# Which energy curvature gives the elastic constants of a crystal under pressure?

## Question

I have an energy model of a bcc contact metal, held at a hydrostatic pressure of 20 GPa. To get the shear constant $\tfrac12(B_{11}-B_{12})$ I deform the compressed crystal in two ways and take the second derivative of the energy with respect to $\gamma$ at $\gamma=0$:

- stretches $1+\gamma,\;1-\gamma,\;1$ along the cubic axes;
- stretches $1+\gamma,\;1-\gamma,\;1/(1-\gamma^2)$, which keep the volume fixed.

The strains agree to first order in $\gamma$, yet the curvatures differ. I was pointed to the Barron–Klein relation

$$B_{ijkl}=\frac1V\frac{\partial^2E}{\partial e_{ij}\,\partial e_{kl}}+\frac P2\left(2\delta_{ij}\delta_{kl}-\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}\right).$$

Where does the pressure term come from, and why does the second deformation need no correction?

## Answer

The coefficients $B_{ijkl}$ that connect stress with strain are the curvature of $E+P\mathcal V$ per volume, where $\mathcal V$ is the volume of the deformed crystal. The pressure term is the curvature of $P\mathcal V$. If the volume stays fixed along the whole path, $P\mathcal V$ is constant and contributes nothing.

### Premises and conventions

1. The reference state is the compressed crystal, with volume $V$. A homogeneous deformation takes a point $\mathbf X$ to $\mathbf x=F\mathbf X$, with $F=I+e$ and $e$ symmetric. The deformed volume is $\mathcal V(e)=V\det(I+e)$.
2. $E(e)$ is the static energy of the bulk crystal, twice continuously differentiable near $e=0$. Internal atomic coordinates, if there are any, are in equilibrium at each $e$.
3. $\sigma_{ij}$ is the Cauchy stress, force per deformed area, positive in tension. It is symmetric, and at $e=0$ it equals $-P\delta_{ij}$.
4. The stress–strain coefficients are defined by
$$\sigma_{ij}(e)=-P\delta_{ij}+B_{ijkl}\,e_{kl}+o(|e|),$$
with summation over repeated indices and $B_{ijkl}=B_{ijlk}$.
5. Derivatives with respect to $e_{ij}$ are the symmetrised coefficients of the expansion
$$E(e)=E(0)+E_{ij}e_{ij}+\tfrac12E_{ijkl}e_{ij}e_{kl}+o(|e|^2),\qquad E_{ijkl}\equiv\frac{\partial^2E}{\partial e_{ij}\partial e_{kl}}.$$
Here $E_{ij}=E_{ji}$, and $E_{ijkl}$ is unchanged by $i\leftrightarrow j$, by $k\leftrightarrow l$ and by exchange of the two pairs. The sums run over all nine components, so $e_{12}$ and $e_{21}$ both appear.

### Step 1: the volume to second order

Let $\lambda_1,\lambda_2,\lambda_3$ be the eigenvalues of $e$. Multiplying out $(1+\lambda_1)(1+\lambda_2)(1+\lambda_3)$ gives

$$\frac{\mathcal V}{V}=1+\operatorname{tr}e+\tfrac12\left[(\operatorname{tr}e)^2-\operatorname{tr}e^2\right]+\det e,$$

because the sum of the pair products $\lambda_a\lambda_b$ with $a<b$ is half of $(\sum_a\lambda_a)^2-\sum_a\lambda_a^2$. The last term is of third order.

For symmetric $e$,

$$(\operatorname{tr}e)^2=\delta_{ij}\delta_{kl}\,e_{ij}e_{kl},\qquad \operatorname{tr}e^2=\tfrac12(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})\,e_{ij}e_{kl}.$$

Reading off the coefficients gives

$$\frac1V\frac{\partial^2\mathcal V}{\partial e_{ij}\partial e_{kl}}\bigg|_0=\tfrac12\left(2\delta_{ij}\delta_{kl}-\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}\right).\tag{1}$$

### Step 2: the work in a small further deformation

Change $e$ by $de$. A point now at $\mathbf x$ moves by

$$d\mathbf u=de\,\mathbf X=L\,\mathbf x,\qquad L=de\,(I+e)^{-1}.$$

The tractions $\sigma_{ij}n_j$ on the surface do the work $\oint\sigma_{ij}n_j\,du_i\,dA$. The stress is uniform, so the divergence theorem turns this into $\mathcal V\sigma_{ij}L_{ij}$. For a reversible static deformation the work equals the energy change:

$$dE=\mathcal V\,\sigma_{ij}L_{ij}.\tag{2}$$

The new volume is $\mathcal V\det(I+L)$, and to first order Step 1 gives

$$d\mathcal V=\mathcal V\,\delta_{ij}L_{ij}.\tag{3}$$

Define $H(e)=E(e)+P\,\mathcal V(e)$, where $P$ is the fixed pressure of the reference state. Adding $P$ times (3) to (2) yields

$$dH=\mathcal V\,(\sigma_{ij}+P\delta_{ij})\,L_{ij}.\tag{4}$$

### Step 3: $B$ is the curvature of $H$

By premise 4 the bracket in (4) equals $B_{ijkl}e_{kl}+o(|e|)$, so it is already of first order. The other factors are then needed at zeroth order: $\mathcal V=V+O(|e|)$ and $L=de+O(|e|)\,de$. Hence

$$dH=\left[V B_{ijkl}\,e_{kl}+o(|e|)\right]de_{ij}.$$

This shows two things. The first derivatives of $H$ vanish at $e=0$, and the second derivatives are

$$\frac1V\frac{\partial^2H}{\partial e_{ij}\partial e_{kl}}\bigg|_0=B_{ijkl}.\tag{5}$$

Since mixed second derivatives commute, $B_{ijkl}=B_{klij}$ follows as well.

### Step 4: back to the energy

Because $P$ is a constant in $H$, (5) reads

$$B_{ijkl}=\frac1V\frac{\partial^2E}{\partial e_{ij}\partial e_{kl}}+\frac PV\frac{\partial^2\mathcal V}{\partial e_{ij}\partial e_{kl}}.$$

Inserting (1) gives

$$\boxed{B_{ijkl}=\frac1V\frac{\partial^2E}{\partial e_{ij}\partial e_{kl}}+\frac P2\left(2\delta_{ij}\delta_{kl}-\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}\right)}\tag{6}$$

with all derivatives taken at $e=0$. This is the Barron–Klein relation.

### Step 5: why your two paths differ

Take any smooth path $e(\gamma)$ with

$$e(\gamma)=\gamma n+\tfrac12\gamma^2m+o(\gamma^2).$$

The first derivatives of $H$ vanish at $e=0$, so the second-order part $m$ of the path drops out:

$$\frac1V\frac{d^2H}{d\gamma^2}\bigg|_0=B_{ijkl}n_{ij}n_{kl}.\tag{7}$$

The energy alone has the first derivative $E_{ij}=-PV\delta_{ij}$, from (2) at $e=0$, and therefore does respond to $m$. Subtracting the curvature of $P\mathcal V$ along the path from (7) gives

$$\frac1V\frac{d^2E}{d\gamma^2}\bigg|_0=B_{ijkl}n_{ij}n_{kl}-P\left[(\operatorname{tr}n)^2-\operatorname{tr}n^2+\operatorname{tr}m\right].\tag{8}$$

There are two cases of interest.

**Linear path, $m=0$.** The bracket is $(\operatorname{tr}n)^2-\operatorname{tr}n^2$. For a traceless $n\neq0$ it equals $-\operatorname{tr}n^2$, which is not zero. A traceless strain conserves the volume to first order, but the pressure term is of second order.

**Volume-conserving path, $\det(I+e(\gamma))=1$.** Now $\mathcal V=V$ for every $\gamma$, so $E$ and $H$ differ by a constant and

$$\frac1V\frac{d^2E}{d\gamma^2}\bigg|_0=B_{ijkl}n_{ij}n_{kl}.\tag{9}$$

Equation (8) agrees, because the second-order part of the condition $\det(I+e)=1$ says that its bracket is zero.

### Step 6: a cubic crystal

Write $B_{11}=B_{1111}$, $B_{12}=B_{1122}$, $B_{44}=B_{2323}$, and define

$$K=\tfrac13(B_{11}+2B_{12}),\qquad B'=\tfrac12(B_{11}-B_{12}).$$

For linear paths $e=\gamma n$, (8) gives:

| Nonzero components of $n$ | $B_{ijkl}n_{ij}n_{kl}$ | Energy curvature per volume |
|---|---|---|
| $n_{11}=n_{22}=n_{33}=1$ | $3(B_{11}+2B_{12})$ | $3(B_{11}+2B_{12})-6P$ |
| $n_{11}=1,\;n_{22}=-1$ | $4B'$ | $4B'+2P$ |
| $n_{23}=n_{32}=1$ | $4B_{44}$ | $4B_{44}+2P$ |

The second row is your first deformation. Your second one has the same $n$ but conserves the volume, so by (9) its curvature is $4B'$. The two differ by $2P$.

The same constants decide stability at fixed pressure. With $d_i=n_{ii}-\tfrac13\operatorname{tr}n$ (no sum), the quadratic form in (7) is

$$B_{ijkl}n_{ij}n_{kl}=K(\operatorname{tr}n)^2+2B'\sum_i d_i^2+4B_{44}\left(n_{12}^2+n_{23}^2+n_{13}^2\right).\tag{10}$$

If $K$, $B'$ and $B_{44}$ are all positive, $H$ has a strict local minimum at $e=0$ among homogeneous symmetric strains. The energy curvature is no substitute for this test: for $-P/2<B'<0$ the second row of the table is positive while $H$ falls along that strain.

### Step 7: constants defined with the Lagrangian strain

An energy model is unchanged by rigid rotation if it depends on $F$ through the Lagrangian strain $\eta=\tfrac12(F^{\mathsf T}F-I)$. For symmetric $e$ this is $\eta=e+\tfrac12e^2$. Its expansion about the compressed state is

$$E=E(0)+V\left[-P\operatorname{tr}\eta+\tfrac12C_{ijkl}\eta_{ij}\eta_{kl}\right]+o(|\eta|^2).\tag{11}$$

The linear coefficient is fixed by $E_{ij}=-PV\delta_{ij}$, since $\eta=e$ to first order. The term $-P\operatorname{tr}\eta$ contains $-\tfrac12P\operatorname{tr}e^2$, so

$$\frac1V\frac{\partial^2E}{\partial e_{ij}\partial e_{kl}}=C_{ijkl}-\frac P2(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).$$

Inserting this in (6) gives

$$B_{ijkl}=C_{ijkl}+P(\delta_{ij}\delta_{kl}-\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}),$$

and for a cubic crystal

$$B_{11}=C_{11}-P,\qquad B_{12}=C_{12}+P,\qquad B_{44}=C_{44}-P.\tag{12}$$

Thus $C_{ijkl}$, $B_{ijkl}$ and the energy curvature in $e$ are three different tensors when $P\neq0$. They coincide at $P=0$.

### Numerical illustration: a model bcc contact metal at 20 GPa

Take (11) without its remainder as the energy of a model metal. Its constants in the compressed state are assumed to be $C_{11}=$ 260 GPa, $C_{12}=$ 170 GPa and $C_{44}=$ 80 GPa, and its volume per atom is assumed to be $\Omega=$ 15 Å$^3$.

Equation (12) gives $B_{11}=$ 240 GPa, $B_{12}=$ 190 GPa and $B_{44}=$ 60.0 GPa. Hence $K=$ 207 GPa and $B'=$ 25.0 GPa. All three constants in (10) are positive, so the model crystal is stable against small homogeneous strains at this pressure.

Now deform it with $\gamma=$ 0.01. The stretches $1+\gamma$ and $1-\gamma$ give

$$\eta_{11}=\gamma+\tfrac12\gamma^2,\qquad\eta_{22}=-\gamma+\tfrac12\gamma^2.$$

The third component is $\eta_{33}=0$ on the linear path and $\eta_{33}=\tfrac12[(1-\gamma^2)^{-2}-1]$ on the volume-conserving one. Putting these strains into the model energy, and forming $2\,\Delta E/(\Omega\gamma^2)$ from the energy change $\Delta E$ per atom, gives:

| Path | $\Delta E$ per atom (meV) | $2\,\Delta E/(\Omega\gamma^2)$ (GPa) | Curvature from Step 6 (GPa) |
|---|---|---|---|
| Linear | 0.655 | 140 | $4B'+2P=$ 140 |
| Volume-conserving | 0.468 | 100 | $4B'=$ 100 |

The gap between the two energies is 0.187 meV per atom. On the linear path the volume shrinks by the factor $1-\gamma^2$, and the corresponding pressure work $P\Omega\gamma^2$ is 0.187 meV.

A quarter of the linear-path curvature is 35.0 GPa, which is not $B'$. Subtracting $P/2=$ 10.0 GPa gives $B'=$ 25.0 GPa, the same value as a quarter of the volume-conserving curvature.

Step 5 is illustrated here by the energy change $\Delta E$ per atom of the model metal, plotted against $\gamma$ for both paths, with the pressure held at 20 GPa and $C_{11}$, $C_{12}$ and $\Omega$ at the values above. Both curves are flat at $\gamma=0$, but the linear path rises more steeply on either side, because the surrounding pressure does work on the shrinking crystal.

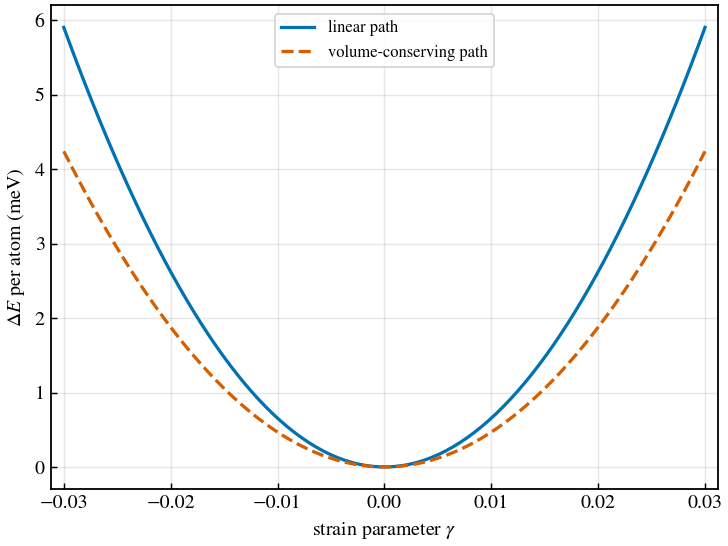

